# Tensor surface harmonic pairing and the $n+1$ rule

## Model and statement

- The $n$ vertices lie on a sphere, in directions $\mathbf r_i$ (unit vectors). Edges join them into a connected cage.
- Each vertex holds one lone pair outside the skeleton and three orthonormal p orbitals, one radial and two tangential. A skeletal orbital is a set of coefficient vectors $\boldsymbol\psi_i$.
- Electrons are independent. The on-site energy is $0$ for tangential and $\Delta$ for radial orbitals. *Bonding* means an energy below zero.
- An edge with unit direction $\mathbf u$ has hopping $v_\sigma>0$ along $\mathbf u$ and $-v_\pi<0$ across it, equal on equivalent edges.

The edge block is

$$H_{ij}=w_{ij}(2\mathbf u\mathbf u^T-1)+\delta_{ij}\,1,\qquad w_{ij}=\frac{v_\sigma+v_\pi}{2},\quad \delta_{ij}=\frac{v_\sigma-v_\pi}{2}.$$

Write $H=H_0+W$, where $W$ collects the $\delta_{ij}$ terms. Both routes treat $H_0$; $W$ is restored at the end.

Let an edge subtend $\theta<\pi$, let $\mathbf m$ be the unit vector towards its midpoint, and put $c=\cos(\theta/2)$, $s=\sin(\theta/2)$. Then $\mathbf r_{i,j}=c\,\mathbf m\mp s\,\mathbf u$. The tangents along the arc from $i$ to $j$ are $\mathbf t_{i,j}=c\,\mathbf u\pm s\,\mathbf m$, and $\mathbf b=\mathbf r_i\times\mathbf t_i=\mathbf r_j\times\mathbf t_j$. The matrix $2\mathbf u\mathbf u^T-1$ keeps $\mathbf u$ and reverses $\mathbf m$ and $\mathbf b$, so

$$(H_0)_{ij}=w_{ij}\left(\mathbf t_i\mathbf t_j^T-\mathbf b\mathbf b^T-\mathbf r_i\mathbf r_j^T\right).\tag{1}$$

Hence $H_0$ splits into a tangential part $H_t$ of dimension $2n$ and a radial part $H_r=\Delta-G$. Here $G_{ij}=w_{ij}$ on edges and zero elsewhere.

**Radial premise.** The two largest eigenvalues of $G$ satisfy $\mu_2<\Delta<\mu_1$, so one radial level is bonding.

**Result.** Let $\Gamma_{\rm ps}$ be the pseudoscalar representation, with character $\det R$ for the operation $R$.

1. A quarter turn of every tangential orbital about its radius maps $\Gamma$ to $\Gamma\otimes\Gamma_{\rm ps}$ and reverses bonding character.
2. If $H_t$ has no zero level, there are $n$ bonding tangential orbitals and one bonding radial orbital: $n+1$ skeletal pairs.
3. A $C_3$ axis through a single vertex forces a self-paired E level. If there is no other zero level, the closed shells hold $n$ or $n+2$ pairs.

## Route 1: operator algebra on the cage

**Quarter turn.** Define $(J\boldsymbol\psi)_i=\mathbf r_i\times\boldsymbol\psi_i$ on tangential orbitals. $J$ is orthogonal and $J^2=-1$.

**Energy.** At both ends of an edge $J\mathbf t=\mathbf b$ and $J\mathbf b=-\mathbf t$. In these frames

$$J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad (H_t)_{ij}=w_{ij}\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

The two matrices anticommute, and the on-site blocks vanish. Therefore

$$JH_t=-H_tJ.\tag{2}$$

If $\boldsymbol\psi$ has energy $\varepsilon$, then $J\boldsymbol\psi$ has energy $-\varepsilon$.

**Symmetry.** An operation $R$ of the cage acts by $(U_R\boldsymbol\psi)_{R(i)}=R\boldsymbol\psi_i$. From $R(\mathbf r\times\boldsymbol\psi)=\det R\,(R\mathbf r\times R\boldsymbol\psi)$,

$$U_RJ=\det R\;JU_R.\tag{3}$$

If a level carries matrices $D(R)$, its image carries $\det R\,D(R)$. This proves statement 1.

**Count.** By (2), positive and negative levels are equally numerous. With $n_0$ zero-energy orbitals, $n-n_0/2$ tangential orbitals are bonding.

$G$ is non-negative and connected. By the Perron–Frobenius theorem, $\mu_1$ is simple and its eigenvector has positive entries. Symmetry operations permute these entries, so the vector is totally symmetric. This is the bonding radial orbital $S^\sigma$. For $n_0=0$ the total is $n+1$, which proves statement 2.

**Self-paired level.** Let $p$ vertices lie on a $C_3$ axis, so that $n=3k+p$. Each axial vertex contributes $2\cos(2\pi/3)=-1$ to the tangential character of $C_3$; the other vertices move and contribute zero. The numbers of A orbitals and real E pairs obey

$$n_A+2n_E=2n,\qquad n_A-n_E=-p,$$

so $n_A=2k$ and $n_E=2k+p$.

By (3), $J$ preserves the E sector. Each level there has even dimension, because $C_3$ has no real eigenvector in that sector. By (2), nonzero levels come in couples $\pm\varepsilon$, so together they fill a multiple of four dimensions.

For $p=1$ the sector has dimension $4k+2$, so an E pair lies at zero. If $n_0=2$, $J$ maps this pair onto itself, and $n-1$ tangential orbitals are bonding. With $S^\sigma$, the count is $n$ pairs when the E level is empty and $n+2$ when it is full. With $n+1$ pairs it is half filled. This proves statement 3.

**Example.** The regular tetrahedron has tangential representation $E+T_1+T_2$ and $\Gamma_{\rm ps}=A_2$. The triplets exchange under $J$, and $E$ stays at zero. Since $\operatorname{tr}H_t^2=24w^2$, the triplets lie at $\pm2w$. The closed shells hold four or six pairs.

## Route 2: harmonics on the sphere

**Continuum operator.** Put $\xi=\cos\theta$. Take a smooth function $w(\xi)\ge0$ that equals $w_{ij}$ on edges and vanishes at other vertex separations and at $\xi=1$. The tangential part of (1) becomes

$$(K\mathbf F)(\mathbf r)=\int w(\xi)\left(\mathbf t\,\mathbf t'^T-\mathbf b\mathbf b^T\right)\mathbf F(\mathbf r')\,d\Omega'.$$

**Basis.** By the Helmholtz decomposition on the sphere, tangential fields are spanned by the *even* and *odd* harmonics

$$\mathbf V_{LM}=\nabla Y_{LM},\qquad \bar{\mathbf V}_{LM}=\mathbf r\times\nabla Y_{LM},\qquad L\ge1,$$

where $\nabla$ is the surface gradient. Each odd field is the even one turned through a right angle.

Under rotations both transform as $Y_{LM}$. Their parities are $(-1)^L$ and $(-1)^{L+1}$. On restriction to the cage group, an even set $\Gamma$ therefore has odd partners $\Gamma\otimes\Gamma_{\rm ps}$.

**Eigenvalues.** $K$ commutes with $O(3)$, and each combination of $L$ and parity occurs once. By Schur's lemma each harmonic is an eigenfield, with an eigenvalue independent of $M$. It suffices to evaluate one member at the north pole.

Choose $Y=f(\theta)\cos\phi$ with $f=\sin\theta\,P_L'(\xi)$, where $P_L$ is the Legendre polynomial. With $f_\theta=df/d\theta$,

$$\mathbf V=f_\theta\cos\phi\,\mathbf e_\theta-\frac{f}{\sin\theta}\sin\phi\,\mathbf e_\phi,\qquad 
\bar{\mathbf V}=\frac{f}{\sin\theta}\sin\phi\,\mathbf e_\theta+f_\theta\cos\phi\,\mathbf e_\phi.$$

At the pole these equal $\tfrac12L(L+1)$ times $\mathbf e_x$ and $\mathbf e_y$ respectively. For the arc from the pole to $(\theta,\phi)$, $\mathbf t=(\cos\phi,\sin\phi,0)$, $\mathbf t'=\mathbf e_\theta$ and $\mathbf b=\mathbf e_\phi$. Integration over $\phi$ gives

$$(K\mathbf V)_x=\pi\int_{-1}^1w\left(f_\theta-\frac f{\sin\theta}\right)d\xi=-(K\bar{\mathbf V})_y.$$

The bracket equals $-Q_L$, where $Q_L=(1-\xi)\left[P_L'+(1+\xi)P_L''\right]$. Thus

$$K\mathbf V=-\lambda_L\mathbf V,\qquad K\bar{\mathbf V}=+\lambda_L\bar{\mathbf V},\qquad \lambda_L=\frac{2\pi}{L(L+1)}\int_{-1}^1wQ_L\,d\xi.\tag{4}$$

This is statement 1 on the sphere.

$Q_1=1-\xi$ is positive for $\theta>0$, and $Q_2=3(1-\xi)(1+2\xi)$ is positive for $0<\theta<2\pi/3$. For any $L\ge2$, both $P_L'$ and $P_L''$ are positive beyond the largest zero of $P_L'$. When $w$ is confined to angles with $Q_L>0$, even harmonics are bonding and odd ones antibonding.

**Radial orbitals.** These are scalar fields. The Funk–Hecke theorem gives $Y_{LM}$ the energy $\Delta-2\pi\int_{-1}^1 wP_L\,d\xi$. Since $P_L\le P_0=1$, the lowest is the constant field $S^\sigma$.

**Sampling premise.** Evaluate the harmonics at the vertices and assume that their signs of energy survive:

- The constant radial function has negative mean energy.
- One can retain $q$ even harmonics, in whole symmetry levels and with independent samples, such that $H_t$ is negative definite on their span and positive definite on the span of their odd partners.
- The retained couples fill the space, $q=n$, except in the axial case below, where $q=n-1$.

**Count.** By the min–max theorem, $H_t$ has at least $q$ negative and $q$ positive levels. For $q=n$ these exhaust the $2n$ dimensions.

A vector of negative mean energy has a bonding component. Projection of the even span onto the bonding levels is therefore one-to-one, and it preserves symmetry labels. The same argument identifies the single bonding radial level as $S^\sigma$. The total is $n+1$ pairs.

**Self-paired level.** Sort the samples by $M$ modulo 3 about a $C_3$ axis. Each of the $k$ triangles of off-axis vertices supports two tangential functions in each class. On the axis, harmonics with $|M|\ne1$ vanish, so a single axial vertex adds one function to each of the classes $\pm1$.

The classes $0,+1,-1$ have dimensions $2k$, $2k+1$, $2k+1$. Partners share $M$, so each class holds at most $k$ couples, and $q\le3k=n-1$.

For $q=n-1$, one function in class $+1$ is orthogonal to all retained samples. The quarter turn preserves overlaps and exchanges the even and odd spans, so it maps this function to a multiple of itself.

By min–max, that class has one level between its $k$ bonding and $k$ antibonding levels. Complex conjugation gives a degenerate level in class $-1$. Leaving this E pair empty or filling it gives $n$ or $n+2$ pairs.

## Both routes for Sn₅²⁻ and Pb₅²⁻

Model each ion as a $D_{3h}$ trigonal bipyramid on a sphere, with four valence electrons per atom. Of the 22 electrons, 10 form lone pairs, leaving 6 skeletal pairs. Here $p=2$ and $\Gamma_{\rm ps}=A_1''$.

Let the six polar edges have weight $w$ and the three equatorial edges $w'$. By (1), the ring of azimuthal orbitals has hopping $+w'$, giving $A_2'$ at $2w'$ and $E'$ at $-w'$. The ring of vertical orbitals has hopping $-w'$, giving $A_2''$ at $-2w'$ and $E''$ at $w'$.

The polar combinations $(p_x^N\pm p_x^S)/\sqrt2$ couple to the ring functions with coefficients $-\sqrt{2/3}\sin\phi_l$ (azimuthal) and $\sqrt{2/3}\cos\phi_l$ (vertical), where $\phi_l=2\pi l/3$. Each coupling is $-2w\cdot\tfrac1{\sqrt2}\cdot\sqrt{\tfrac23}\cdot\tfrac32=-\sqrt3\,w$. In the order (poles, ring),

$$H_{E'}=\begin{pmatrix}0&-\sqrt3w\\-\sqrt3w&-w'\end{pmatrix},\qquad H_{E''}=\begin{pmatrix}0&-\sqrt3w\\-\sqrt3w&w'\end{pmatrix}.$$

The eigenvalues of $G$ are $w'\pm\sqrt{w'^2+6w^2}$ ($A_1'$), $0$ ($A_2''$) and $-w'$ ($E'$). The radial premise reads $0<\Delta<\mu_1$.

**Route 1.** Put $\Lambda=\sqrt{w'^2+12w^2}$. Since $\Lambda>w'>0$, no tangential level is zero, and six orbitals are bonding. The values below belong to the model, with assumed $w$ = 1 eV, $w'$ = 0.6 eV and $\Delta$ = 1 eV.

| Bonding level | Energy | Value (eV) | Partner at the opposite energy |
|---|---|---|---|
| $A_1'$ ($S^\sigma$) | $\Delta-\mu_1$ | −2.12 | none |
| $E'$ | $-(\Lambda+w')/2$ | −2.06 | $E''$ |
| $E''$ | $-(\Lambda-w')/2$ | −1.46 | $E'$ |
| $A_2''$ | $-2w'$ | −1.20 | $A_2'$ |

**Route 2.** Retain $\nabla z$ ($A_2''$), $\nabla x,\nabla y$ ($E'$) and $\nabla(xz),\nabla(yz)$ ($E''$). The E samples have components $(\sqrt2,\sqrt{3/2})$ in their blocks. The three mean energies are

$$-2w',\qquad-\frac{12w+3w'}7,\qquad-\frac{12w-3w'}7.$$

The odd partners are $A_2'$ and, up to sign, $(\sqrt2,-\sqrt{3/2})$ in the other E block. They have the opposite mean energies. Different symmetries do not couple, so the sampling premise holds for $w'<4w$ and $\Delta<(12w+6w')/5$. The assumed values meet both conditions.

## What each route assumes

**Both** use independent electrons, vertices on a sphere, lone pairs outside the skeleton and $W=0$, that is $v_\sigma=v_\pi$. Both need the radial premise, which supplies the 1 in $n+1$.

**Route 1** allows any positive edge weights with the symmetry of the cage. Its count assumes that there is no zero level beyond the forced E pair. It gives opposite eigenvalues on the cage itself and places the self-paired level at zero.

**Route 2** assumes that the weight is a function of the edge angle and that the sampling premise holds. It supplies the labels $L,M$ and opposite eigenvalues on the sphere. On the cage it fixes the signs of the paired levels and leaves the energy of the self-paired level open.

**Restoring $W$.** By Weyl's inequality, no level moves by more than the spectral norm $\|W\|$. Let $g$ be the smallest nonzero $|\varepsilon|$ of $H_0$. The $n+1$ count survives if $\|W\|<g$. A self-paired level stays between the bonding and antibonding sets if $\|W\|<g/2$, and stays twofold because $W$ is real and has $C_3$ symmetry.

For $\delta_{ij}=\kappa w_{ij}$, $W=\kappa\,G\otimes1$ and $\|W\|=|\kappa|\mu_1$. The model bipyramid therefore keeps six bonding orbitals for $|\kappa|$ below 0.320. At an assumed $\kappa$ = 0.6, beyond this bound, diagonalising the full $15\times15$ matrix puts the sixth level at −1.31 eV and the seventh at 0.395 eV. The bonding orbitals again hold $n+1=6$ pairs.

Restoring $W$ in the bipyramid moves the sixth and seventh levels as plotted against $\kappa$, with $w$ = 1 eV, $w'$ = 0.6 eV and $\Delta$ = 1 eV held fixed. Weyl's lower bound on the seventh level, $g-\|W\|$, reaches zero at $\kappa$ = 0.320, but the level itself turns bonding only well beyond $\kappa$ = 0.6. The sixth level stays bonding throughout, so the $n+1$ count holds over a much wider range than the bound guarantees.

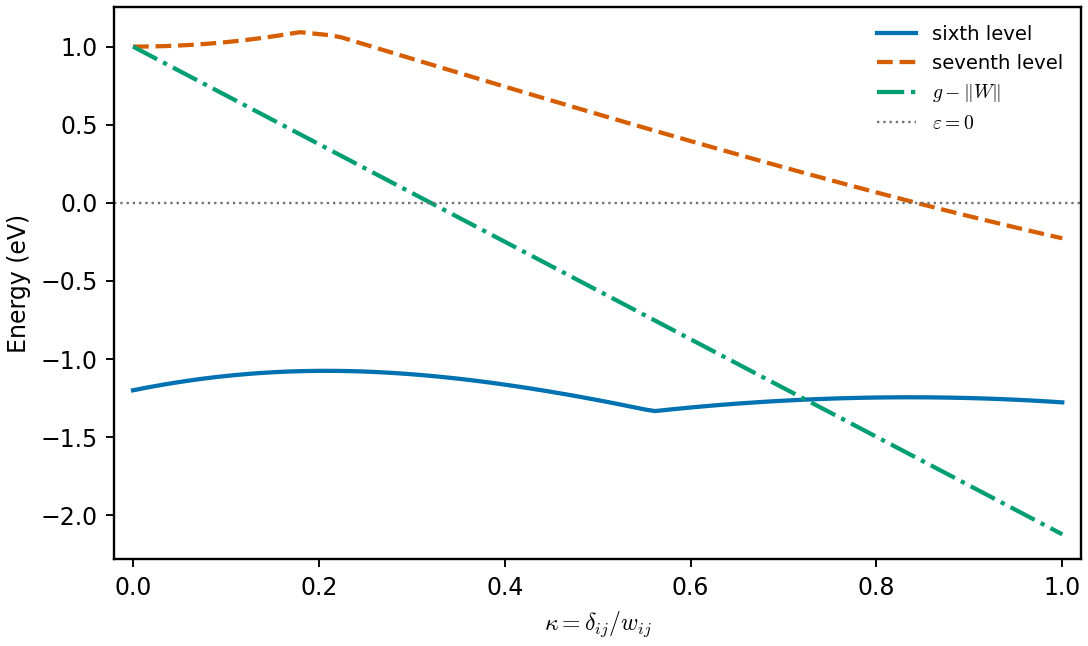

